\section*{Constant scavenger in a confined-etchant gap}

\subsection*{The flux formula and the premise under test}

Bromine is generated at a tool electrode, diffuses across a liquid gap of width $g$, and etches a gallium arsenide workpiece. A dissolved scavenger destroys part of it on the way. Let $z$ run from the tool ($z=0$) to the workpiece ($z=g$), and count the flux $J$ as positive towards the workpiece. The bromine concentration is $c(z)$, its diffusivity is $D$, and the tool holds $c(0)=c_0$. The workpiece consumes bromine at the rate $s\,c(g)$ per area, where $s$ is a velocity.

The model is steady and one-dimensional, with flat parallel faces and transport by diffusion alone. Dissolved bromine counts as one species. One scavenger molecule destroys one bromine molecule irreversibly, with the rate $k_2 c S$ per volume, where $S(z)$ is the scavenger concentration. The bromine balance is
\begin{equation}
D\,\frac{d^2c}{dz^2}=k_2\,S\,c .
\end{equation}

The assumption examined here enters at this point: $S$ is replaced by its supply value $S_0$ throughout the gap. The product $k=k_2S_0$ is then a constant, and the equation becomes linear. With $\ell=\sqrt{D/k}$, its solution under the two boundary conditions gives
\begin{equation}
J_0=\frac{s\,c_0}{\cosh(g/\ell)+(s\ell/D)\sinh(g/\ell)} .
\end{equation}

The replacement leaves out that each destroyed bromine molecule also removes a scavenger molecule. The scavenger is therefore thinned inside the gap, and more bromine gets through. The task is to find how much more.

\subsection*{The scavenger needs its own balance}

Let the scavenger have diffusivity $D_S$. Its steady balance is
\begin{equation}
D_S\,\frac{d^2S}{dz^2}=k_2\,S\,c .
\end{equation}
Boundary conditions must now say where fresh scavenger comes from. If neither face supplied any, integrating this equation across the gap would give zero total reaction, so no steady state with scavenging could exist. The model takes a porous tool, fed from behind, whose face holds $S(0)=S_0$. The workpiece neither consumes nor releases scavenger, so $dS/dz=0$ at $z=g$.

The two balances have the same right-hand side. Subtracting them shows that $Dc-D_SS$ is linear in $z$. Its slope follows from the workpiece conditions, $-D\,dc/dz=J$ and $dS/dz=0$, and its value at the tool is known. Hence
\begin{equation}
S_0-S(z)=\frac{D\,[c_0-c(z)]-Jz}{D_S} .
\end{equation}
This relation holds for the full nonlinear problem. It gives the local scavenger loss directly from the bromine profile.

Now use the scaled quantities
\begin{equation}
x=\frac{z}{\ell},\quad G=\frac{g}{\ell},\quad \beta=\frac{s\ell}{D},\quad y=\frac{c}{c_0},\quad j=\frac{J\ell}{Dc_0},\quad \varepsilon=\frac{D\,c_0}{D_S\,S_0} .
\end{equation}
Primes below denote derivatives with respect to $x$. The scavenger profile is $S=S_0(1-\varepsilon v)$ with
\begin{equation}
v=1-y-jx ,
\end{equation}
and the bromine problem is
\begin{equation}
y''=(1-\varepsilon v)\,y,\qquad y(0)=1,\qquad y'(G)=-\beta\,y(G),\qquad j=\beta\,y(G).
\end{equation}
Since $y$ and $j$ are not negative, $v\le 1$. The parameter $\varepsilon$ is therefore an upper bound on the fraction of scavenger lost anywhere in the gap. It compares the diffusive supply of bromine with that of scavenger, and the rate constant $k_2$ does not appear in it.

\subsection*{From scavenger loss to extra flux}

Let a subscript 0 mark the constant-scavenger solution, obtained with $\varepsilon=0$ in the bromine equation:
\begin{equation}
y_0=\frac{\cosh(G-x)+\beta\sinh(G-x)}{\Delta},\qquad \Delta=\cosh G+\beta\sinh G,\qquad j_0=\frac{\beta}{\Delta}.
\end{equation}
The difference $\delta=y-y_0$ obeys
\begin{equation}
\delta''-\delta=-\varepsilon\,v\,y,\qquad \delta(0)=0,\qquad \delta'(G)=-\beta\,\delta(G).
\end{equation}
Multiply by $\sinh x$, which satisfies the homogeneous equation and vanishes at the tool, and integrate by parts twice. The left side reduces to its boundary terms:
\begin{equation}
\bigl[\sinh x\;\delta'-\cosh x\;\delta\bigr]_0^G=-\Delta\,\delta(G).
\end{equation}
Because $y_0(G)=1/\Delta$ and the flux is proportional to $y(G)$, this gives
\begin{equation}
\frac{J}{J_0}-1=\varepsilon\int_0^G \sinh x\;v(x)\,y(x)\,dx .
\end{equation}
No expansion in $\varepsilon$ has been made so far. The weight $\sinh x$ grows with distance from the tool, so a given value of the product $vy$ contributes more when it lies near the workpiece.

The first correction follows when $v$ and $y$ under the integral are replaced by their zeroth-order forms, $v_0=1-y_0-j_0x$ and $y_0$:
\begin{equation}
J\simeq J_0\,[1+\varepsilon\,\Phi],\qquad \Phi(G,\beta)=\int_0^G\sinh x\;v_0\,y_0\,dx .
\end{equation}

For evaluation, write $y_0=\cosh x-p\sinh x$ with $p=(\sinh G+\beta\cosh G)/\Delta$, and abbreviate $C=\cosh G$ and $H=\sinh G$. The three parts of the integral, from the terms $1$, $-y_0$ and $-j_0x$ in $v_0$, give
\begin{equation}
\Phi=T_1-T_2-j_0T_3,
\end{equation}
\begin{equation}
T_1=\tfrac12\bigl[H^2-p\,(HC-G)\bigr],
\end{equation}
\begin{equation}
T_2=\tfrac13\bigl[C^3-1-2pH^3+p^2(C^3-3C+2)\bigr],
\end{equation}
\begin{equation}
T_3=\tfrac14\bigl[G+2GH^2-HC-p\,(2GHC-H^2-G^2)\bigr].
\end{equation}

\subsection*{Two limits that show the mechanism}

\textbf{Narrow gap.} Let $G\to0$ at fixed $\beta$. Then $y_0\to1$ and $\sinh x\to x$. The conditions $v_0''=-y_0$, $v_0(0)=0$ and $v_0'(G)=0$ give $v_0\to Gx-x^2/2$, so
\begin{equation}
\Phi\to\int_0^G x\left(Gx-\frac{x^2}{2}\right)dx=\frac{5}{24}\,G^4 .
\end{equation}
The correction vanishes as the fourth power of the gap. Little bromine is destroyed in a narrow gap, and the tool replenishes the scavenger over a short distance.

\textbf{Wide gap.} Let $G\to\infty$ at fixed $\beta$, and put $r=(1-\beta)/(1+\beta)$. Up to terms that vanish in this limit after integration,
\begin{equation}
\sinh x\;y_0\to\tfrac12\bigl(1-e^{-2x}\bigr)+\tfrac r2\,e^{-2(G-x)},\qquad v_0\to1-e^{-x}.
\end{equation}
The first term integrates to $G/2-7/12$ and the second to $r/4$. Together they give
\begin{equation}
\Phi\to\frac G2-\frac{2+5\beta}{6(1+\beta)} .
\end{equation}
The leading term has a direct reading. Beyond the first few lengths $\ell$, the scavenger loss levels off at the fraction $\varepsilon$. The decay rate of bromine there changes from $1/\ell$ to $\sqrt{1-\varepsilon}/\ell\simeq(1-\varepsilon/2)/\ell$. Over a distance $g$ this multiplies the surviving bromine by about $e^{\varepsilon G/2}$, whose first-order part is $\varepsilon G/2$. A small $\varepsilon$ is therefore not sufficient for a small correction: in a wide gap the product $\varepsilon G$ must be small as well.

\subsection*{Bounds on the full nonlinear answer}

The correction can be bracketed without solving the nonlinear equation. The premises are $\varepsilon<1$ and non-negative concentrations.

First, a comparison rule. Let $y_a''=q_ay_a$ and $y_b''=q_by_b$ with the same boundary conditions as above, $y_a\ge0$ and $q_a\ge q_b\ge0$. Then $d=y_b-y_a$ satisfies $d''-q_bd\le0$. Multiply by the negative part $d_-=\max(-d,0)$ and integrate by parts:
\begin{equation}
\beta\,d_-(G)^2+\int_0^G\bigl[(d_-')^2+q_b\,d_-^2\bigr]dx\le0 .
\end{equation}
Every term on the left is non-negative, so $d_-=0$ and $y_b\ge y_a$. Weaker scavenging raises the bromine profile everywhere.

Next, $v''=-(1-\varepsilon v)y\le0$ with $v(0)=0$ and $v'(G)=0$, so $v$ rises from zero and $0\le v\le1$. The true coefficient $1-\varepsilon v$ thus lies between $1-\varepsilon$ and 1. Let $\bar y$ be the profile for the uniform coefficient $q^2=1-\varepsilon$:
\begin{equation}
\bar y=\frac{q\cosh q(G-x)+\beta\sinh q(G-x)}{q\cosh qG+\beta\sinh qG},\qquad \bar v=1-\bar y-\beta\,\bar y(G)\,x .
\end{equation}
The comparison rule gives $y_0\le y\le\bar y$. Since $v$ falls when $y$ and $j$ rise, it also gives $\bar v\le v\le v_0$. The function $\bar v$ is itself non-negative, by the same concavity argument. Inserting these inequalities in the integral for the flux yields
\begin{equation}
\varepsilon\int_0^G\sinh x\;\bar v\,y_0\,dx\;\le\;\frac{J}{J_0}-1\;\le\;\varepsilon\int_0^G\sinh x\;v_0\,\bar y\,dx .
\end{equation}
The first correction $\varepsilon\Phi$ lies between the same two bounds. Their distance therefore limits the error made by stopping at first order.

\subsection*{Size for bromine near gallium arsenide}

The following parameters are assumed and define a model of the bromine and gallium arsenide system. The results belong to that model.

\begin{itemize}
\item Assumed bromine concentration at the tool: $c_0=$ 2 mol/m$^3$.
\item Assumed scavenger concentration at the tool: $S_0=$ 40 mol/m$^3$.
\item Assumed diffusivities: $D=$ 1000 $\mu$m$^2$/s for bromine and $D_S=$ 500 $\mu$m$^2$/s for the scavenger.
\item Assumed scavenging constant: $k_2=$ 25 m$^3$/(mol\,s).
\item Assumed surface velocity: $s=$ 2 mm/s.
\end{itemize}

These give $k=$ 1000 s$^{-1}$, $\ell=$ 1 $\mu$m, $\beta=$ 2 and $\varepsilon=$ 0.100. The table lists four gaps, each treated as a separate parallel gap. The last column brackets the full nonlinear correction.

\begin{center}
\begin{tabular}{cccc}
\hline
$g$ & $J_0$ & $\varepsilon\Phi$ & bounds on $J/J_0-1$\\
($\mu$m) & (mmol\,m$^{-2}$\,s$^{-1}$) & (\%) & (\%)\\
\hline
1 & 1.03 & 0.459 & 0.420 to 0.468\\
2 & 0.363 & 3.05 & 2.86 to 3.21\\
3 & 0.133 & 7.47 & 7.15 to 8.12\\
4 & 0.0488 & 12.6 & 12.2 to 14.1\\
\hline
\end{tabular}
\end{center}

At $g=$ 3 $\mu$m the first correction raises the flux by 7.47\%. To zeroth order in the profiles, the scavenger at the workpiece is then depleted by 7.67\%. If each mole of consumed bromine removes a fixed amount of gallium arsenide, the removal rate rises by the same fraction as the flux.

The correction grows with the gap in this table, and that matters for planarisation. A protruding area sees a narrow gap and a recessed area a wide one. Take 1 $\mu$m and 3 $\mu$m as the two cases, and neglect lateral diffusion between them as the one-dimensional model does. With constant scavenger the flux ratio is 7.73. To first order in $\varepsilon$, depletion lowers this ratio by the fraction $\varepsilon\,[\Phi(g_3)-\Phi(g_1)]$, where $g_1$ and $g_3$ are the two gaps. This equals 7.01\%. The recessed area gains more flux than the protruding one, so the selectivity falls.

\subsection*{Which concentration to change}

Lowering $c_0$ at fixed $S_0$ leaves $G$ and $\beta$ unchanged, so $\varepsilon\Phi$ falls in proportion. Setting it equal to a tolerance $\tau$ gives
\begin{equation}
c_0=\frac{\tau\,D_S\,S_0}{D\,\Phi} .
\end{equation}
For $\tau=$ 2\% at the 3 $\mu$m gap, this is 0.535 mol/m$^3$. The flux $J_0$ falls in the same proportion as $c_0$.

Adding scavenger acts differently. Doubling $S_0$ at fixed $c_0$ halves $\varepsilon$, but it also doubles $k$. The length $\ell$ shrinks by $\sqrt2$, so $G$ grows by $\sqrt2$ and $\beta$ falls by $\sqrt2$. At the 3 $\mu$m gap the first correction becomes 7.17\%, compared with 7.47\% before. It changes by less than a fifth of its value, although $\varepsilon$ was halved. Meanwhile $J_0$ is divided by 2.79. In this model, extra scavenger buys stronger confinement, while a lower bromine concentration buys a more accurate constant-scavenger formula.

Which of the two concentrations controls the correction more effectively? The figure plots $\varepsilon\Phi$ against $S_0$ for $c_0=$ 2 and 1 mol/m$^3$, with the gap held at 3 $\mu$m and $D$, $D_S$, $k_2$ and $s$ unchanged. Along each curve the correction rises to a broad maximum and then falls only slowly as scavenger is added, whereas halving $c_0$ halves it at every $S_0$.

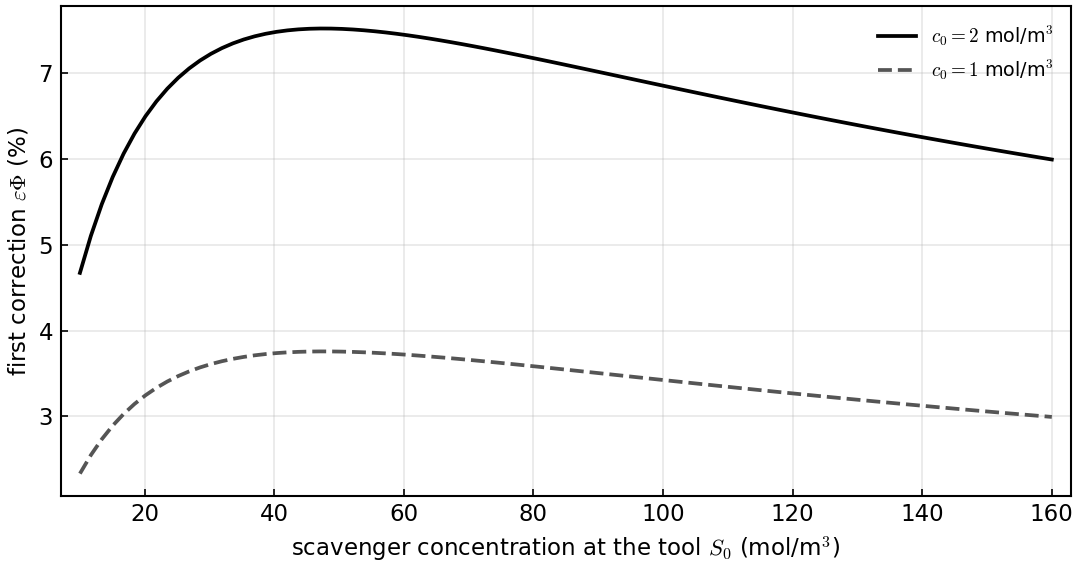

To apply the result to another gap, compute $\ell$, $G$, $\beta$ and $\varepsilon$, evaluate $\Phi$, and multiply $J_0$ by $1+\varepsilon\Phi$. If $\varepsilon<1$, the two bounding integrals then show how far the full nonlinear flux can lie from that value.